\paragraph{A wrong answer, marked in advance.}
The attempt below estimates how much fluorine escapes binding as HF in an oxygen-rich burner fed with $\mathrm{SF_6}$. It is wrong, because it counts $\mathrm{F_2}$ molecules and ignores F atoms.

\paragraph{What the gas is.}
Per mole of $\mathrm{SF_6}$ the burner receives $b=15$ mol of $\mathrm{H_2}$, $c=12$ mol of $\mathrm{O_2}$ and $d=76$ mol of $\mathrm{N_2}$. The products are in equilibrium at $T=1600$ K, and the total pressure equals the standard pressure $p^\circ=1$ bar. The model gas is ideal and consists of HF, $\mathrm{H_2O}$, $\mathrm{O_2}$, $\mathrm{SO_2}$, $\mathrm{N_2}$, $\mathrm{F_2}$ and F, so that all the sulfur is in $\mathrm{SO_2}$. Amounts $n_i$ are counted per mole of $\mathrm{SF_6}$ and add up to $n$. Each $p_i$ is a partial pressure divided by $p^\circ$, hence $p_i=n_i/n$.

\paragraph{What ``residual'' means.}
Let $u$ be the amount of fluorine, counted as atoms, that is not bound as HF. The balances of fluorine, hydrogen and oxygen give
\begin{equation}
n_{\mathrm{HF}}=6-u,\qquad
n_{\mathrm{H_2O}}=b-3+\frac{u}{2},\qquad
n_{\mathrm{O_2}}=c-\frac{b-1}{2}-\frac{u}{4}.
\label{eq:balance}
\end{equation}
Adding the remaining species gives
\begin{equation}
n=n_0-\frac{3u}{4}+n_{\mathrm{F}}+n_{\mathrm{F_2}},\qquad
n_0=\frac{b+9}{2}+c+d.
\label{eq:total}
\end{equation}
The residual is defined as $r=u/(2n)$, the moles of $\mathrm{F_2}$ equivalent per mole of gas.

\paragraph{Where the $\mathrm{F_2}$ formula comes from.}
For the reaction
\begin{equation}
2\,\mathrm{HF}+\tfrac12\,\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}+\mathrm{F_2}
\label{eq:oxidation}
\end{equation}
equilibrium makes the chemical potentials $\mu_i=\mu_i^\circ+RT\ln p_i$, weighted by the coefficients, add up to the same value on both sides. With the standard reaction Gibbs energy $\Delta G^\circ$ and $K=\exp(-\Delta G^\circ/RT)$, this reads
\begin{equation}
p_{\mathrm{F_2}}=K\,\frac{p_{\mathrm{HF}}^{2}\,p_{\mathrm{O_2}}^{1/2}}{p_{\mathrm{H_2O}}}.
\label{eq:molecule}
\end{equation}
We assume $K=1 \times 10^{-13}$ at the burner temperature. The fluorine pressures computed from it belong to the model.

\paragraph{The attempt (wrong).}
Hydrogen is in excess, since $b>3$, so set $u=0$ in the major species and $n=n_0=100$. Then $p_{\mathrm{HF}}=0.0600$, $p_{\mathrm{H_2O}}=0.120$ and $p_{\mathrm{O_2}}=0.0500$, and Eq.~\eqref{eq:molecule} gives $p_{\mathrm{F_2}}=6.71 \times 10^{-16}$. Now take the fluorine outside HF to be $\mathrm{F_2}$:
\begin{equation}
u=2n_{\mathrm{F_2}},\qquad
r_{\mathrm{w}}=p_{\mathrm{F_2}}=6.71 \times 10^{-16}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The attempt concludes, also wrongly, that doubling the steam pressure halves the residual.

\paragraph{The symptom: a part exceeds the whole.}
A gas in equilibrium also satisfies the mass-action law of dissociation,
\begin{equation}
\mathrm{F_2}\rightleftharpoons2\,\mathrm{F},\qquad
K_{\mathrm{d}}=\frac{p_{\mathrm{F}}^{2}}{p_{\mathrm{F_2}}},
\label{eq:dissociation}
\end{equation}
for which we assume $K_{\mathrm{d}}=20$ at the same temperature. The attempt's own $\mathrm{F_2}$ pressure then demands $p_{\mathrm{F}}=1.16 \times 10^{-7}$. These atoms hold $8.63 \times 10^{7}$ times as much fluorine as Eq.~\eqref{eq:wrong} allows for everything outside HF.

The smallness of $p_{\mathrm{F_2}}$ is itself the warning. The ratio $p_{\mathrm{F}}/p_{\mathrm{F_2}}=(K_{\mathrm{d}}/p_{\mathrm{F_2}})^{1/2}$ grows as the molecules become scarcer. Atoms outnumber molecules when $p_{\mathrm{F_2}}<K_{\mathrm{d}}$, and they carry more than half of $u$ when $p_{\mathrm{F_2}}<K_{\mathrm{d}}/4$. Here $K_{\mathrm{d}}/4>1$, so both conditions hold for any composition at this total pressure.

\paragraph{The faulty line.}
The fault is $u=2n_{\mathrm{F_2}}$ in Eq.~\eqref{eq:wrong}. The count must be
\begin{equation}
u=2n_{\mathrm{F_2}}+n_{\mathrm{F}},\qquad
r=p_{\mathrm{F_2}}+\tfrac12\,p_{\mathrm{F}}.
\label{eq:count}
\end{equation}
Equation~\eqref{eq:molecule} stands, because its derivation does not depend on which other species are present. Sharing the amount $r_{\mathrm{w}}$ between atoms and molecules is therefore no repair. It would push $p_{\mathrm{F_2}}$ below the value in Eq.~\eqref{eq:molecule}, and reaction~\eqref{eq:oxidation} would run forward until that value was restored. The atoms are drawn from the HF and come in addition to the molecules.

\paragraph{The mended derivation.}
Half the sum of reactions~\eqref{eq:oxidation} and~\eqref{eq:dissociation} is
\begin{equation}
\mathrm{HF}+\tfrac14\,\mathrm{O_2}\rightleftharpoons\tfrac12\,\mathrm{H_2O}+\mathrm{F}.
\end{equation}
Adding reactions multiplies their constants, and halving a reaction takes the square root, so this one has the constant $(KK_{\mathrm{d}})^{1/2}=1.41 \times 10^{-6}$. Its mass-action law gives $p_{\mathrm{F}}$, and Eq.~\eqref{eq:count} becomes
\begin{equation}
r=K\,\frac{p_{\mathrm{HF}}^{2}\,p_{\mathrm{O_2}}^{1/2}}{p_{\mathrm{H_2O}}}
+\frac{(KK_{\mathrm{d}})^{1/2}}{2}\,\frac{p_{\mathrm{HF}}\,p_{\mathrm{O_2}}^{1/4}}{p_{\mathrm{H_2O}}^{1/2}}.
\label{eq:mended}
\end{equation}
With the major-species pressures found above, $r=5.79 \times 10^{-8}$.

\paragraph{Why the major species may keep their values.}
The mended residual corresponds to a fraction $u/6=1.93 \times 10^{-6}$ of the fluorine fed. To find the effect of having set $u=0$, write $y=p_{\mathrm{F}}$ and $p_{\mathrm{F_2}}=y^2/K_{\mathrm{d}}$. Equations~\eqref{eq:total} and~\eqref{eq:count} give
\begin{equation}
n=\frac{n_0}{1-y/4+y^2/(2K_{\mathrm{d}})},\qquad
u=n\left(y+\frac{2y^2}{K_{\mathrm{d}}}\right).
\end{equation}
Together with Eq.~\eqref{eq:balance}, these turn Eq.~\eqref{eq:molecule} into one equation for $y$. Its numerical root lowers $r$ by a relative amount of $2.3 \times 10^{-6}$, so that step of the attempt was sound.

The mended residual $r$ lies far above the attempt's $r_{\mathrm{w}}$ in the figure, which shows both against the assumed constant $K$, with $K_{\mathrm{d}}=20$ and the major-species pressures held fixed. The attempt's value grows in proportion to $K$, whereas $r$, carried almost entirely by atoms, grows as $K^{1/2}$. The gap therefore narrows as $K$ rises, but it spans many orders of magnitude over the whole range plotted, on both sides of the model burner's $K=1 \times 10^{-13}$.

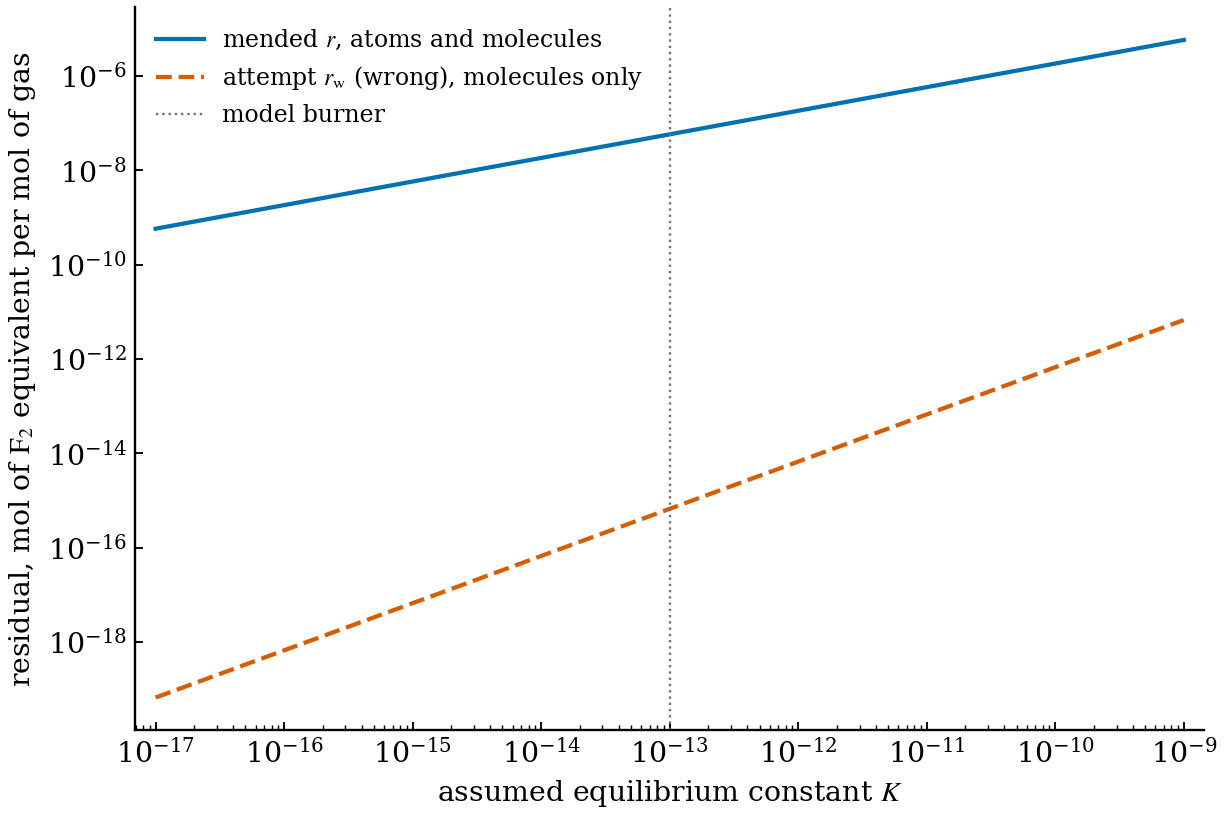

\paragraph{The size of the error.}
Dividing Eq.~\eqref{eq:mended} by its first term gives the factor by which the attempt falls short:
\begin{equation}
E=\frac{r}{r_{\mathrm{w}}}=1+\frac12\left(\frac{K_{\mathrm{d}}}{p_{\mathrm{F_2}}}\right)^{1/2}.
\label{eq:error}
\end{equation}
For the model burner at $1600$ K, $E=8.63 \times 10^{7}$. The two calculations compare as follows.
\begin{center}
\begin{tabular}{lll}
Quantity & Attempt (wrong) & Mended \\
\hline
$p_{\mathrm{F_2}}$ & $6.71 \times 10^{-16}$ & $6.71 \times 10^{-16}$ \\
$p_{\mathrm{F}}$ & omitted & $1.16 \times 10^{-7}$ \\
Residual $r$ & $6.71 \times 10^{-16}$ & $5.79 \times 10^{-8}$
\end{tabular}
\end{center}
At fixed major species $E-1$ is proportional to $(K_{\mathrm{d}}/K)^{1/2}$. An assumed $K$ one hundred times larger would still leave $E=8.63 \times 10^{6}$.

\paragraph{What steam buys.}
At fixed $p_{\mathrm{HF}}$ and $p_{\mathrm{O_2}}$, as when steam replaces nitrogen in the product gas, the molecular term of Eq.~\eqref{eq:mended} falls as $p_{\mathrm{H_2O}}^{-1}$ and the atomic term as $p_{\mathrm{H_2O}}^{-1/2}$. Their shares of $r$ are $1/E$ and $1-1/E$, so
\begin{equation}
\frac{\partial\ln r}{\partial\ln p_{\mathrm{H_2O}}}=-\frac12\left(1+\frac1E\right).
\end{equation}
This slope is $-0.500$ in the model burner, where the attempt has $-1$. Excess steam suppresses both species, but halving the residual takes $4.00$ times the steam pressure: $p_{\mathrm{H_2O}}$ must rise to $0.480$, whereas the attempt asks for $0.240$.

\paragraph{Why the atoms count after cooling.}
Suppose that cooling recombines the atoms by $2\,\mathrm{F}\to\mathrm{F_2}$, with no other reaction and no condensation. Then $u$ is conserved and the total amount falls by $n_{\mathrm{F}}/2$. The cooled gas has the $\mathrm{F_2}$ mole fraction $r/(1-p_{\mathrm{F}}/2)=5.79 \times 10^{-8}$. Under this premise the error factor of Eq.~\eqref{eq:error} passes into the predicted $\mathrm{F_2}$ content of the exhaust.

\paragraph{When hydrogen runs short.}
For $b<3$, setting $u=0$ in Eq.~\eqref{eq:balance} would give a negative amount of water. Each HF molecule needs one of the $2b$ hydrogen atoms fed, so
\begin{equation}
u\ge 6-2b.
\end{equation}
This bound contains no equilibrium constant, and cooling cannot remove it. Steam in the feed does lower it, since each mole supplies as much hydrogen as a mole of $\mathrm{H_2}$. The bound fixes a least amount of fluorine outside HF, and the list of species decides what carries it. With the present list and all atoms recombined, Eq.~\eqref{eq:total} gives the $\mathrm{F_2}$ mole fraction $(u/2)/(n_0-u/4)$, which increases with $u$. For $b=2$ and unchanged $c$ and $d$, the cooled model gas therefore contains at least $1.08$ percent $\mathrm{F_2}$.